Lecturer: Here is the problem. Light travelling along X and polarized along Z crosses H₂ process gas. We collect the whole v = 0 → 1 Raman band along Y, with equal efficiency for both polarizations. The Z-polarized signal is 20000 counts/s. Find the depolarization ratio ρ = I_X/I_Z and the X-polarized signal.

Model the polarizability volume as a real symmetric tensor, linear in the bond length, and call its derivative α. Assume α∥ = 2.0 Å² along the bond and α⊥ = 0.9 Å² across it. Take vibration and rotation as separable, magnetic sublevels as equally populated, frequency factors as constant across the band, and the molecules as scattering incoherently.

Student: Can't I average α over orientations first? That gives a multiple of the unit tensor, so ρ = 0.

Lecturer: Incoherent intensities add, so square first. The Raman dipole along laboratory axis A is proportional to α_AZ. The common vibrational matrix element cancels, leaving

ρ = ⟨α_XZ²⟩/⟨α_ZZ²⟩.

Student: But rotation is quantized. Why should a classical average apply?

Lecturer: Sum over final rotational states. Completeness gives

Σ_J′m′ |⟨J′m′|α_AZ|Jm⟩|² = ⟨Jm|α_AZ²|Jm⟩.

By the addition theorem, Σ_m |Y_Jm|² is constant, so the bond direction is uniformly distributed.

Now write α_AB = R_Ai R_Bj α_ij, with direction cosines R, laboratory indices in capitals, molecular indices in lower case, and repeated indices summed. We need

W = ⟨R_Ai R_Bj R_Ck R_Dl⟩.

Student: That is 3⁸ integrals!

Lecturer: Use symmetry. W is unchanged by rotating either frame separately. By the theorem on isotropic tensors, its laboratory part is spanned by

f₁ = δ_AB δ_CD, f₂ = δ_AC δ_BD, f₃ = δ_AD δ_BC,

and its molecular part by the same products g₁, g₂, g₃ in i, j, k, l. Hence W = f_p M_pq g_q.

Student: That still leaves nine unknowns.

Lecturer: Contract with f_r. Orthogonality, R_Ai R_Aj = δ_ij, turns the left side into g_r. On the right, f_r contracted with f_p gives 9 if r = p and 3 otherwise. The g's are independent, so (6E + 3U)M = E, where E is the 3 × 3 unit matrix and U has every entry 1. Since U² = 3U,

M = (5E − U)/30 = (1/30) [[4, −1, −1], [−1, 4, −1], [−1, −1, 4]].

Define the mean a = α_ii/3 and the anisotropy γ² = (3/2)(α_ij − aδ_ij)(α_ij − aδ_ij). Contracting α_ij α_kl with g₁ gives 9a². For symmetric α, both g₂ and g₃ give α_ij α_ij = 3a² + 2γ²/3. Multiplying by M,

⟨α_AB α_CD⟩ = (a² − 2γ²/45) f₁ + (γ²/15)(f₂ + f₃).

For ZZZZ all three f's equal 1; for XZXZ, f₂ = 1 and the others vanish. Therefore

⟨α_ZZ²⟩ = (45a² + 4γ²)/45, ⟨α_XZ²⟩ = γ²/15,

ρ = 3γ²/(45a² + 4γ²).

Student: Surely a large enough anisotropy makes the two signals equal.

Lecturer: Subtract:

3/4 − ρ = 135a²/[4(45a² + 4γ²)] ≥ 0.

For symmetric α and linearly polarized incident light, ρ ≤ 3/4, with equality when a = 0.

Compare the bound 3/4 with ρ for our axial tensor, plotted against α⊥ at fixed α∥ = 2.0 Å². The curve touches the bound only at α⊥ = −α∥/2, where the two derivatives have opposite signs and a = 0, and it falls to zero at α⊥ = α∥, where the tensor is isotropic. Our assumed α⊥ = 0.9 Å² puts ρ far below the bound.

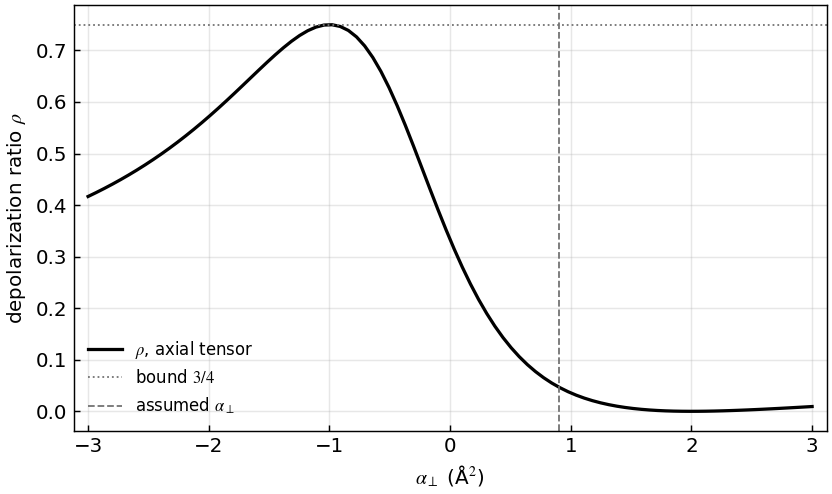

Student: Then for our axial tensor,

a = (α∥ + 2α⊥)/3 = 1.27 Å²,
γ = α∥ − α⊥ = 1.10 Å²,
⟨α_ZZ²⟩ = 1.71 Å⁴,
⟨α_XZ²⟩ = 0.0807 Å⁴.

Lecturer: The units cancel in the ratio. This model of the H₂ band gives ρ = 0.0471, so its X-polarized signal is ρ × 20000 counts/s = 942 counts/s.